# Optimal matching radius for defect overlay

Overlaying the defect maps of two successive layers assigns a later-layer defect to an earlier-layer source when the two reported positions lie within a chosen radius $r$. A larger radius captures more true partners and also more unrelated defects. The derivation below finds the radius at which the expected number of true matches minus the expected number of false matches is greatest:

$$
r_*^2 = 2s^2\ln\frac{p}{2\pi s^2 D},\qquad p>2\pi s^2D .
$$

## Premises and conventions

Each defect reported at the later layer is called a reference defect. It is compared with the map reported at the earlier layer.

1. **Partner.** With probability $p$, where $0<p\le 1$, the earlier map contains one true partner of the reference defect. This probability covers two events together: the defect originated at or before the earlier layer, and the earlier inspection reported it.

2. **Registration.** The partner's reported position differs from that of the reference defect by a vector $(X,Y)$. Its components are independent Gaussian variables with zero mean and standard deviation $s$ each. The value of $s$ refers to the *difference* between the two reports.

3. **Background.** All other entries of the earlier map are background for this reference defect. Their expected number in any region of area $A$ near it is $DA$, with a uniform density $D>0$. The matching disc lies inside the region where this holds.

4. **Counting.** Every earlier-layer entry within distance $r$ of the reference defect counts as one match. It is true if it is the partner and false if it is background. One reference defect can therefore have several matches.

5. **Objective.** A true match contributes $+1$ and a false match contributes $-1$.

Premise 2 needs one step when the accuracy is stated for each inspection separately. Let the partner and the reference defect have the same physical position in the plane, and let the two inspections report it with independent, zero-mean Gaussian errors. If the standard deviations per axis are $s_1$ and $s_2$, each component of the difference is again Gaussian, and the variances add:

$$
s^2=s_1^2+s_2^2 .
$$

For two equally accurate inspections this gives $s=\sqrt2\,s_1$. Inserting $s_1$ in place of $s$ would then understate the variance by a factor of 2.

## Step 1: expected true matches

By premise 2, the displacement of a partner has the probability density

$$
f(x,y)=\frac{1}{2\pi s^2}\exp\left(-\frac{x^2+y^2}{2s^2}\right).
$$

This density depends on the distance $\rho=\sqrt{x^2+y^2}$ alone. In polar coordinates the area element is $\rho\,d\rho\,d\theta$, and the integral over the angle gives $2\pi$. The probability that an existing partner lies within $r$ is therefore

$$
\int_0^r \frac{\rho}{s^2}\,e^{-\rho^2/(2s^2)}\,d\rho .
$$

The integrand is the derivative of $-e^{-\rho^2/(2s^2)}$, so the integral equals

$$
1-e^{-r^2/(2s^2)} .
$$

A partner exists with probability $p$. The expected number of true matches per reference defect is

$$
T(r)=p\left(1-e^{-r^2/(2s^2)}\right).
$$

## Step 2: expected false matches

The matching disc has area $\pi r^2$. Premise 3 gives directly

$$
F(r)=\pi D r^2 .
$$

This step uses the mean density and makes no assumption about correlations between background defects.

## Step 3: the objective in dimensionless form

The expected net number of matches per reference defect is

$$
G(r)=T(r)-F(r)=p\left(1-e^{-r^2/(2s^2)}\right)-\pi D r^2 .
$$

For $N$ reference defects that satisfy the same premises, linearity of expectation gives the total $N\,G(r)$. The factor $N$ does not move the maximum.

Define

$$
u=\frac{r^2}{2s^2},\qquad \beta=2\pi s^2D .
$$

The number $\beta$ is the expected background count in a disc of radius $\sqrt2\,s$. Since $\pi D r^2=2\pi s^2D\,u=\beta u$, the objective becomes

$$
G(u)=p\left(1-e^{-u}\right)-\beta u,\qquad u\ge 0 .
$$

The variable $u$ increases with $r$, so maximising over $u$ is the same as maximising over $r$. It also removes a distraction: $dG/dr$ contains a factor $r$ and vanishes at $r=0$ for all parameter values, whereas $dG/du$ has no such factor.

## Step 4: the maximum

The first two derivatives are

$$
\frac{dG}{du}=p\,e^{-u}-\beta,\qquad \frac{d^2G}{du^2}=-p\,e^{-u}<0 .
$$

The objective is strictly concave, so a stationary point with $u>0$ is its unique global maximum. Setting the first derivative to zero gives

$$
e^{-u_*}=\frac{\beta}{p},\qquad u_*=\ln\frac{p}{\beta}.
$$

There are two cases.

- **If $p>\beta$**, the logarithm is positive and $u_*$ is admissible. Returning to $r^2=2s^2u$ yields

$$
\boxed{\,r_*^2=2s^2\ln\frac{p}{2\pi s^2D}\,}
$$

- **If $p\le\beta$**, then $dG/du=p\,e^{-u}-\beta<0$ for every $u>0$. The objective falls from its value $G(0)=0$, and the best radius is zero. Under this objective, the overlay should then assign no matches.

At the optimum, the expected true and false matches per reference defect are

$$
T_*=p-\beta,\qquad F_*=\beta\ln\frac{p}{\beta},
$$

and the net result is

$$
G_*=p-\beta-\beta\ln\frac{p}{\beta}.
$$

For $p>\beta$ this is positive, because $G(0)=0$ and $G$ increases from there up to $u_*$.

## What the boundary means

The same result can be read as a comparison of densities. At distance $\rho$ from the reference defect, true partners have the expected density $p f$, and background defects have the density $D$. At the optimal radius,

$$
p\,\frac{e^{-r_*^2/(2s^2)}}{2\pi s^2}=D .
$$

Inside the circle the partner density is larger than $D$; outside it is smaller. The matching circle ends where an additional thin ring would bring as many expected false matches as true ones.

This comparison also settles the shape of the acceptance region. For any region $A$ of finite area in the plane of displacements, the expected net number of matches is

$$
\int_A \left(p f-D\right)dx\,dy .
$$

The integral is greatest when $A$ contains the points with a positive integrand and excludes those with a negative one. For $p>\beta$ these are the points inside and outside the circle of radius $r_*$. Under the stated premises, no square, ellipse or other region gives a larger expected net count than this disc.

## Cost of using a different radius

Suppose the radius in use corresponds to $u=u_*+\delta$, with $u\ge0$. Because $p\,e^{-u_*}=\beta$,

$$
G(u_*+\delta)=p-\beta e^{-\delta}-\beta u_*-\beta\delta .
$$

Subtracting this from $G_*=p-\beta-\beta u_*$ gives the loss per reference defect:

$$
L(\delta)=\beta\left(e^{-\delta}-1+\delta\right).
$$

For equal steps $\delta>0$ below and above the optimum, the difference in loss is

$$
L(-\delta)-L(\delta)=2\beta\left(\sinh\delta-\delta\right)>0 .
$$

At equal distance from the optimum *in $r^2$*, the smaller radius therefore costs more than the larger one.

The formula also shows the effect of an error in the ratio $p/D$. If the value used is $k$ times the correct value, and $s$ is correct, then $\delta=\ln k$. As long as the resulting radius is real, which requires $kp\ge\beta$, the loss is

$$
L=\beta\left(\frac1k-1+\ln k\right).
$$

## Dependence on registration error

The parameter $s$ appears both in front of the logarithm and inside it. Write $v=s^2$ and hold $p$ and $D$ fixed. Then

$$
\frac{d(r_*^2)}{dv}
=\frac{d}{dv}\left[2v\ln\frac{p}{2\pi D v}\right]
=2\left(\ln\frac{p}{\beta}-1\right).
$$

This gives two regimes:

- For $\beta<p/e$, a larger registration error calls for a larger radius.
- For $p/e<\beta<p$, a larger registration error calls for a smaller radius, which reaches zero at $\beta=p$.

The turning point is $\beta=p/e$, where the logarithm equals 1 and $r_*^2=2s^2$. Inserting $s^2=p/(2\pi eD)$ gives a bound that holds for every $s$ with $\beta<p$:

$$
r_*^2\le\frac{p}{\pi e D}.
$$

Multiplication by $\pi D$ shows that the expected false matches per reference defect at the optimum never exceed $p/e$.

How does the optimal radius respond as registration gets worse? With $p$ and $D$ held fixed, the plot shows $\pi D r_*^2/p$, which is proportional to $r_*^2$, against $\beta/p$, which is proportional to $s^2$. The curve climbs steeply at small registration error, peaks at $\beta=p/e$ and then falls more gradually to zero at $\beta=p$.

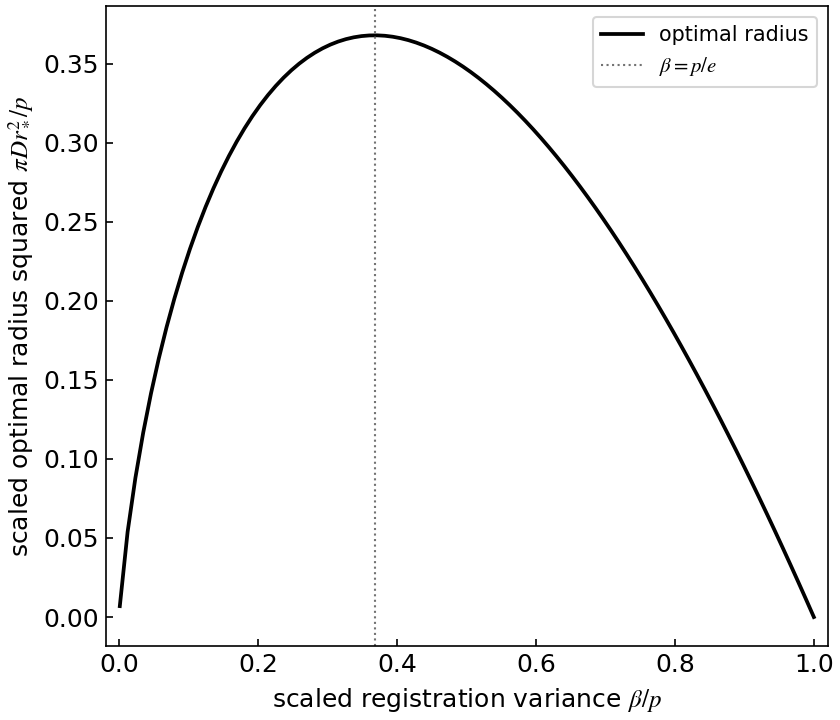

## Unequal costs

If a false match costs $w>0$ times the value of a true match, the objective is $p(1-e^{-u})-w\beta u$. It has the form already solved, with $\beta$ replaced by $w\beta$. Hence

$$
r_w^2=2s^2\ln\frac{p}{2\pi s^2 w D},\qquad p>2\pi s^2wD .
$$

Doubling the cost of false matches reduces the optimal $r^2$ by $2s^2\ln2$, provided that the logarithm remains positive.

## If only the nearest candidate is accepted

Some overlay rules differ from premise 4: each reference defect receives at most one match, namely the nearest earlier-layer entry, if it lies within $r$. The objective then changes, because a near background defect can displace the partner and a near partner can shield against background.

For this rule, take the background to be a Poisson process of density $D$, independent of the partner's existence and displacement. The probability of no background defect within $\rho$ is then $e^{-\pi D\rho^2}$. Different reference defects are treated separately, so two of them may select the same earlier-layer entry.

A true match at distance $\rho$ requires a partner there and no background defect closer. Its probability per unit distance is

$$
t(\rho)=\frac{p\rho}{s^2}\,e^{-\rho^2/(2s^2)}\,e^{-\pi D\rho^2}.
$$

A false match at distance $\rho$ requires the nearest background defect there and no partner closer. The partner is either absent or farther away, which gives

$$
q(\rho)=2\pi D\rho\,e^{-\pi D\rho^2}\left(1-p+p\,e^{-\rho^2/(2s^2)}\right).
$$

The derivative of the net expected count with respect to the radius is $t(r)-q(r)$. With $2\pi D=\beta/s^2$ it becomes

$$
t(r)-q(r)=\frac{r}{s^2}e^{-\pi Dr^2}
\left[p(1-\beta)e^{-r^2/(2s^2)}-\beta(1-p)\right].
$$

Let $\beta<p<1$. The bracket decreases strictly with $r$, from $p-\beta>0$ at $r=0$ towards $-\beta(1-p)<0$. It changes sign once, from positive to negative, so the net count has a single maximum at

$$
r_{\mathrm n}^2=2s^2\ln\frac{p(1-\beta)}{\beta(1-p)} .
$$

Comparison with the rule that counts every candidate gives

$$
r_{\mathrm n}^2-r_*^2=2s^2\ln\frac{1-\beta}{1-p}>0 .
$$

The nearest-candidate rule has the larger optimal radius. The matching rule must therefore be fixed before the radius is calculated.

## Numerical illustration: two successive-layer inspections

Consider a model wafer whose inspected area is a disc of radius 147 mm. The registration errors per axis are assumed to be $s_1$ = 12 µm for the earlier inspection and $s_2$ = 16 µm for the later one. The assumed partner probability is $p$ = 0.25. For each reference defect, an assumed mean number of 3000 background entries is spread uniformly over the inspected area. There are 400 reference defects, all reported more than 1 mm from the boundary of that area.

**Registration error of the difference.** The variances add, so $s=\sqrt{s_1^2+s_2^2}$ = 20 µm.

**Background density.** Dividing the background number by the inspected area gives $D$ = 4.42 cm⁻².

**Condition for a positive radius.** In consistent length units, $\beta=2\pi s^2D$ = 1.11 × 10⁻⁴. This is smaller than $p$, so the logarithm is positive: $\ln(p/\beta)$ = 7.72.

**Optimal radius.** When every candidate counts,

$r_*=s\sqrt{2\ln(p/\beta)}$ = 78.6 µm.

The following table evaluates $N\,T(r)$, $N\,F(r)$ and their difference at half the optimal radius, at the optimum and at twice the optimum.

| Radius (µm) | Expected true matches | Expected false matches | True minus false |
|---:|---:|---:|---:|
| 39.3 | 85.48 | 0.09 | 85.40 |
| 78.6 | 99.96 | 0.34 | 99.61 |
| 157.2 | 100.00 | 1.37 | 98.63 |

Halving the radius loses 14.22 expected net matches, mainly through missed partners. Doubling it loses 0.98, mainly through added background. Both losses agree with $N L(\delta)$.

With the nearest-candidate rule and a Poisson background of the same density, the optimal radius is $r_{\mathrm n}$ = 80.0 µm. For the rule that counts every candidate, the matching radius to set in this model is 78.6 µm.